\section*{Conventions}

I take one coordinate $x$ with conjugate momentum $p$ and

\begin{equation}
H=\frac{p^2}{2m}+\frac{m w^2x^2}{2}+g x^4,\qquad w>0,\quad g>0 .
\end{equation}

The temperature is $T$ and $\beta=1/kT$. Imaginary time $\tau$ runs over an interval of length $L=\beta\hbar$, paths are periodic, and their weight is $e^{-S/\hbar}$ with

\begin{equation}
S=\int_0^{L}d\tau\left[\frac{m\dot x^2}{2}+\frac{m w^2x^2}{2}+g x^4\right].
\end{equation}

The propagator is $G(\tau,\tau')=\langle x(\tau)x(\tau')\rangle$. I work in the phase with $\langle x\rangle=0$, as the symmetry $x\to-x$ requires. I admit propagators that depend on $\tau-\tau'$ and write

\begin{equation}
G(\tau,\tau')=\frac1L\sum_n G_n e^{-i\omega_n(\tau-\tau')},\qquad \omega_n=\frac{2\pi n}{L},
\end{equation}

where $n$ runs over all integers, $G_n=G_{-n}>0$, and the sum of the $G_n$ converges. The equal-time value, which is the mean square displacement, is

\begin{equation}
s=G(\tau,\tau)=\frac1L\sum_nG_n .
\end{equation}

The bare kernel is $G_0^{-1}=(m/\hbar)(-\partial_\tau^2+w^2)$, with eigenvalues $1/G_{0,n}=(m/\hbar)(\omega_n^2+w^2)$. The trace of a logarithm needs a reference value. I fix it by the free energy of the bare oscillator:

\begin{equation}
\frac12\mathrm{Tr}\ln G^{-1}\equiv \ln\!\left[2\sinh\frac{\beta\hbar w}{2}\right]+\frac12\sum_n\ln\frac{G_{0,n}}{G_n}.
\end{equation}

The 2PI action is then

\begin{equation}
\Gamma[G]=\frac12\mathrm{Tr}\ln G^{-1}+\frac12\mathrm{Tr}\,(G_0^{-1}G-1)+\Gamma_2[G],
\end{equation}

where $-\Gamma_2$ is the sum of the connected vacuum diagrams that stay connected when any two lines are cut. Their lines are $G$ and their vertices come from $-(g/\hbar)\int x^4d\tau$. With this normalisation the stationary value of the full action is $\beta F$, with $F$ the free energy.

\section*{Problem 1: the two-loop term}

Find the part of $\Gamma_2$ that has two loops.

\textbf{Solution.} A vacuum diagram with $\nu$ quartic vertices has four line ends at each vertex, hence twice as many lines as vertices. A connected diagram with that many lines has $2\nu-\nu+1=\nu+1$ loops. Two loops therefore mean one vertex, and the term is the Gaussian average of the quartic part of $S/\hbar$.

Wick's theorem for a Gaussian variable of zero mean sums over the pairings of the four factors in $x^4$. The first factor has three possible partners, and the remaining two factors then form the last pair. So

\begin{equation}
\langle x^4\rangle_G=3s^2,
\end{equation}

and the two-loop term is

\begin{equation}
\Gamma_2^{(2)}[G]=\frac{3g}{\hbar}\int_0^{L}d\tau\,G(\tau,\tau)^2=3g\beta s^2 .
\end{equation}

The last step used $L/\hbar=\beta$. In terms of the modes, the action I work with is

\begin{equation}
\Gamma[G]=\ln\!\left[2\sinh\frac{\beta\hbar w}{2}\right]+\frac12\sum_n\left[\frac{G_n}{G_{0,n}}-1-\ln\frac{G_n}{G_{0,n}}\right]+3g\beta s^2 .
\end{equation}

Each bracket has the form $r-1-\ln r$ with $r>0$. This function is zero at $r=1$ and positive elsewhere, so the sum either converges or diverges to $+\infty$. I keep the propagators for which it converges.

\section*{Problem 2: harmonic propagators}

Take the propagator of an oscillator with frequency $\Omega>0$, that is $1/G_n=(m/\hbar)(\omega_n^2+\Omega^2)$. Find its $s$ and its $\frac12\mathrm{Tr}\ln G^{-1}$.

\textbf{Solution.} I start from the partial-fraction expansion

\begin{equation}
\coth z=\sum_n\frac{z}{z^2+\pi^2n^2}.
\end{equation}

With $z=L\Omega/2$ and $\omega_n=2\pi n/L$ it gives

\begin{equation}
\sum_n\frac1{\omega_n^2+\Omega^2}=\frac12\,\frac{L}{\Omega}\coth\frac{L\Omega}{2}.
\end{equation}

Multiplication by $\hbar/(mL)$ yields the mean square displacement

\begin{equation}
s(\Omega)=\frac12\,\frac{\hbar}{m\Omega}\coth\frac{\beta\hbar\Omega}{2}.
\end{equation}

For the logarithm I define

\begin{equation}
J(\Omega)=\frac12\sum_n\ln\frac{\omega_n^2+\Omega^2}{\omega_n^2+w^2}.
\end{equation}

Its derivative with respect to $\Omega^2$ is half the sum just found:

\begin{equation}
\frac{dJ}{d\Omega^2}=\frac14\,\frac{L}{\Omega}\coth\frac{L\Omega}{2}=\frac{d}{d\Omega^2}\ln\sinh\frac{L\Omega}{2}.
\end{equation}

Since $J(w)=0$, integration gives $J(\Omega)=\ln[\sinh(L\Omega/2)/\sinh(Lw/2)]$. I add the reference value from the conventions and obtain

\begin{equation}
\frac12\mathrm{Tr}\ln G^{-1}=\ln\!\left[2\sinh\frac{\beta\hbar\Omega}{2}\right].
\end{equation}

This is $\beta$ times the free energy of an oscillator with frequency $\Omega$.

\section*{Problem 3: the stationary propagator}

Find the stationary point of $\Gamma[G]$ with respect to all the $G_n$. Show that it is unique and that it is the minimum.

\textbf{Solution.} I treat the $G_n$ as independent variables. Because $\partial s/\partial G_n=1/L$, the derivative of the action is

\begin{equation}
\frac{\partial\Gamma}{\partial G_n}=\frac12\left[\frac1{G_{0,n}}-\frac1{G_n}\right]+\frac{6g s}{\hbar}.
\end{equation}

It vanishes when

\begin{equation}
\frac1{G_n}=\frac1{G_{0,n}}+\frac{12gs}{\hbar}=\frac m\hbar\left[\omega_n^2+w^2+\frac{12gs}{m}\right].
\end{equation}

The added term does not depend on $n$. The stationary propagator is therefore harmonic, with a frequency $W$ that satisfies $W^2=w^2+12gs/m$. Inserting $s(W)$ from Problem 2 closes the equation:

\begin{equation}
W^2=w^2+\frac{6g\hbar}{m^2W}\coth\frac{\hbar W}{2kT}.
\end{equation}

The left side grows with $W$ from zero without limit. The right side falls with $W$, because both $1/W$ and the hyperbolic cotangent fall, and it stays above $w^2$. The two sides cross once, so there is one solution, and it obeys $W>w$. At fixed $W$ the right side rises with $T$. The crossing thus moves up, and $W$ increases with temperature.

For the minimum I compare an arbitrary admitted $G$ with the stationary one, marked by a star, and put $r_n=G_n/G_n^*$. The stationarity condition allows me to replace $1/G_{0,n}$ by $1/G_n^*-12gs^*/\hbar$, which gives

\begin{equation}
\Gamma[G]-\Gamma[G^*]=\frac12\sum_n(r_n-1-\ln r_n)-6g\beta s^*(s-s^*)+3g\beta(s^2-s^{*2}).
\end{equation}

The last two terms combine into a square:

\begin{equation}
\Gamma[G]-\Gamma[G^*]=\frac12\sum_n(r_n-1-\ln r_n)+3g\beta(s-s^*)^2 .
\end{equation}

Both parts are non-negative, and the first vanishes when every $r_n=1$ and is positive otherwise. So $G^*$ is the unique minimum among the admitted propagators.

\section*{Problem 4: the value is a bound on the free energy}

Show that $kT\,\Gamma[G^*]$ is the lowest Gibbs--Bogoliubov bound that a centred harmonic trial Hamiltonian can give.

\textbf{Solution.} Let $H_\Omega=p^2/2m+m\Omega^2x^2/2$. The Gibbs--Bogoliubov inequality holds for self-adjoint Hamiltonians with finite partition functions and a finite average of their difference. These conditions are met here, and

\begin{equation}
F\le B(\Omega)=kT\ln\!\left[2\sinh\frac{\beta\hbar\Omega}{2}\right]+\langle H-H_\Omega\rangle_\Omega .
\end{equation}

The kinetic terms cancel in the difference. The thermal distribution of $x$ under $H_\Omega$ is Gaussian with variance $s(\Omega)$, so

\begin{equation}
B(\Omega)=kT\ln\!\left[2\sinh\frac{\beta\hbar\Omega}{2}\right]+\frac m2(w^2-\Omega^2)s(\Omega)+3g s(\Omega)^2 .
\end{equation}

Now I evaluate the action on the harmonic propagator with the same $\Omega$. Its logarithm is known from Problem 2, and the second term is

\begin{equation}
\frac12\sum_n\left(\frac1{G_{0,n}}-\frac1{G_n}\right)G_n=\frac{m}{2\hbar}(w^2-\Omega^2)\,L s(\Omega)=\frac{\beta m}{2}(w^2-\Omega^2)s(\Omega).
\end{equation}

With the two-loop term $3g\beta s^2$ this adds up to

\begin{equation}
kT\,\Gamma[G_\Omega]=B(\Omega).
\end{equation}

The equality holds for every $\Omega>0$, at the stationary point and away from it. Problem 3 places the minimum of $\Gamma$ at the harmonic propagator with $\Omega=W$, so $W$ also minimises $B$.

I can confirm this by differentiating $B$. The derivative of the logarithmic term is $m\Omega s$, which cancels the derivative of the explicit factor $\Omega^2$. What remains is

\begin{equation}
\frac{dB}{d\Omega}=\left[\frac m2(w^2-\Omega^2)+6gs\right]\frac{ds}{d\Omega}.
\end{equation}

Since $ds/d\Omega<0$, the bracket must vanish, which is the equation for $W$ again. At that point $m(w^2-W^2)/2=-6gs$, and the bound takes the short form

\begin{equation}
F\le F_{2}\equiv kT\,\Gamma[G^*]=kT\ln\!\left[2\sinh\frac{\hbar W}{2kT}\right]-3g s(W)^2 .
\end{equation}

The minus sign corrects a double count: the harmonic free energy at $W$ contains the mean-field energy $6gs^2$, while the quartic term has the average $3gs^2$.

\section*{Problem 5: entropy and energy from the same functional}

The frequency $W$ depends on temperature. Find the entropy $-dF_2/dT$ and the energy $F_2+T\mathcal S$.

\textbf{Solution.} I regard $B$ as a function of $\Omega$ and $T$. At $\Omega=W$ its derivative with respect to $\Omega$ vanishes, so the change of $W$ with temperature drops out. The explicit derivative acts on the logarithmic term and on $s$:

\begin{equation}
\frac{dF_2}{dT}=\frac{\partial}{\partial T}\left\{kT\ln\!\left[2\sinh\frac{\hbar\Omega}{2kT}\right]\right\}_{\Omega=W}+\left[\frac m2(w^2-W^2)+6gs\right]\frac{\partial s}{\partial T}.
\end{equation}

The square bracket is zero. With $z=\hbar W/2kT$ the entropy is

\begin{equation}
\mathcal S=k\left[z\coth z-\ln(2\sinh z)\right],
\end{equation}

the entropy of an oscillator with the frequency $W(T)$. For the trial state $B=\langle H\rangle_\Omega-T\mathcal S_\Omega$, because its harmonic free energy is $\langle H_\Omega\rangle_\Omega-T\mathcal S_\Omega$. At $\Omega=W$ this gives

\begin{equation}
F_2+T\mathcal S=\langle H\rangle_W .
\end{equation}

The thermodynamic derivative and the direct average of $H$ thus yield the same energy. The step rests on stationarity.

\section*{Problem 6: what the two-loop action leaves out}

At $T\to0$, compare $F_2$ with perturbation theory to second order in $\kappa=g\hbar/(m^2w^3)$.

\textbf{Solution.} The hyperbolic cotangent tends to 1. With $u=W/w$ the frequency equation becomes $u^3-u=6\kappa$. The logarithmic term tends to $\hbar W/2$, and $s=\hbar/(2mW)$, so

\begin{equation}
\frac{F_2}{\hbar w}=\frac u2-\frac{3\kappa}{4u^2}=\frac18\left(3u+\frac1u\right).
\end{equation}

To second order $u=1+3\kappa-\frac{27}{2}\kappa^2$, which gives

\begin{equation}
\frac{F_2}{\hbar w}=\frac12+\frac34\kappa-\frac94\kappa^2+O(\kappa^3).
\end{equation}

For the comparison I use $q=x\sqrt{mw/\hbar}$, so that $H/\hbar w$ is the unit oscillator plus $\kappa q^4$. Its ground state couples to the states with two and four quanta:

\begin{equation}
\langle2|q^4|0\rangle=\frac{3}{\sqrt2},\qquad \langle4|q^4|0\rangle=\sqrt{\frac32}.
\end{equation}

Dividing the squares by the excitation energies, two and four quanta, yields the second-order energy

\begin{equation}
\frac{E^{(2)}}{\hbar w}=-\left(\frac94+\frac38\right)\kappa^2=-\frac{21}{8}\kappa^2 .
\end{equation}

The two-loop action contains the two-quantum part and misses the four-quantum part. The missing part is the next 2PI diagram, in which four lines join two vertices. There are $4!$ ways to join them, and the second cumulant carries a factor $\frac12$. Hence

\begin{equation}
\Gamma_2^{(3)}=-\frac{12g^2}{\hbar^2}\int_0^L\!\!\int_0^L d\tau\,d\tau'\,G(\tau,\tau')^4 .
\end{equation}

At leading order and $T\to0$, $G=(\hbar/2mw)e^{-w|\tau-\tau'|}$. The energy from this diagram is

\begin{equation}
-\frac{12g^2}{\hbar}\left(\frac{\hbar}{2mw}\right)^4\int_{-\infty}^{\infty}e^{-4w|\tau|}d\tau=-\frac38\kappa^2\hbar w ,
\end{equation}

which is the missing term. Stationarity keeps the induced change of $G$ from altering this order.

\section*{Problem 7: a Ba guest in a Ba$_8$Ga$_{16}$Ge$_{30}$ cage}

Model one Cartesian coordinate of a rattling Ba guest as an independent quartic oscillator in a rigid cage. Find $W$, the root-mean-square displacement, the entropy and the free-energy bound at 40 K and 300 K. Test the bound at the lower temperature.

\textbf{Solution.} The mass is $m=$ 137.327 amu. I assume a bare quantum $\hbar w=$ 4 meV and a quartic constant $g=$ 2000 meV per fourth power of \AA. The numbers below belong to this model. The parameters give $\kappa=$ 0.0290.

I put $y=W/w$ and solve

\begin{equation}
y^2=1+\frac{6\kappa}{y}\coth\frac{\hbar w\,y}{2kT}
\end{equation}

for its one positive root. Problems 2, 4 and 5 then supply the other columns.

\begin{center}
\begin{tabular}{ccccc}
$T$ (K) & $\hbar W$ (meV) & $\sqrt s$ (\AA) & $\mathcal S/k$ & Bound (meV)\\
\hline
40 & 4.51 & 0.0767 & 0.800 & 0.957\\
300 & 5.77 & 0.154 & 2.50 & −42.1
\end{tabular}
\end{center}

The guest mode stiffens on heating, as Problem 3 requires. Between the two temperatures $\hbar W$ rises by 1.27 meV. The quartic term causes this through $s$: a wider thermal distribution samples a steeper average curvature.

A classical estimate follows when $\coth z$ is replaced by $1/z$. Then $s=kT/(mW^2)$, and the frequency equation is quadratic in $W^2$:

\begin{equation}
W_{\rm cl}^2=\frac12\left[w^2+\sqrt{w^4+\frac{48gkT}{m^2}}\right].
\end{equation}

At 300 K this gives $\hbar W_{\rm cl}=$ 5.7685 meV, against 5.7726 meV from the full equation. The classical value is the lower one: $\coth z>1/z$ by the expansion in Problem 2, so quantum motion adds to $s$ and raises the crossing.

The plot below shows $\hbar W$ and its classical estimate against temperature, with $m=$ 137.327 amu, $\hbar w=$ 4 meV and $g=$ 2000 meV per fourth power of Å held fixed. The two curves nearly coincide at 300 K and separate on cooling: the classical one falls towards the bare quantum, while the full one levels off above it.

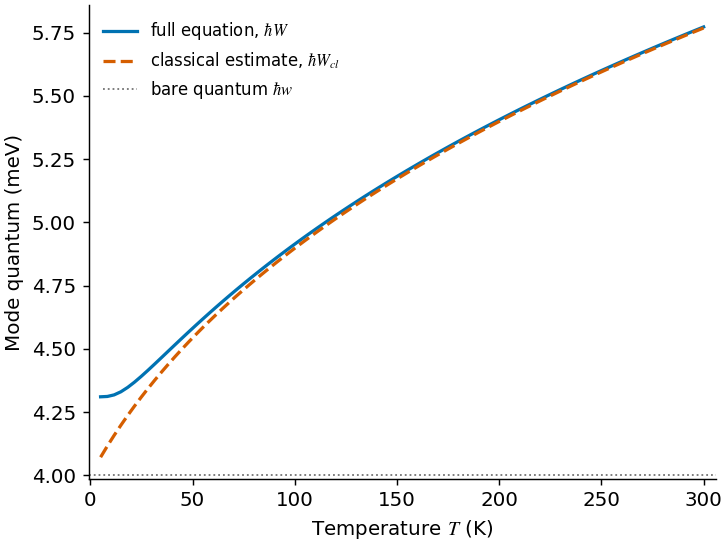

To test the bound at 40 K, I write $H/\hbar w$ as a matrix in the first 60 states of the bare oscillator and diagonalise it. By the min--max theorem each ordered eigenvalue $\epsilon_j$ of this truncated matrix lies at or above the corresponding level of the model. I sum over the lowest 16 of them:

\begin{equation}
F_N=-kT\ln\sum_j e^{-\beta\hbar w\,\epsilon_j}.
\end{equation}

Raising levels and dropping positive terms both lower the partition sum, so $F\le F_N$. The calculation gives $F_N=$ 0.9493 meV, below $F_2=$ 0.9573 meV. This confirms the order $F\le F_N<F_2$, and the two-loop value exceeds the free energy of the model by at least 0.00801 meV.

For the modelled Ba coordinate, one self-consistent frequency thus fixes the width of the motion, the entropy and an upper bound on the free energy.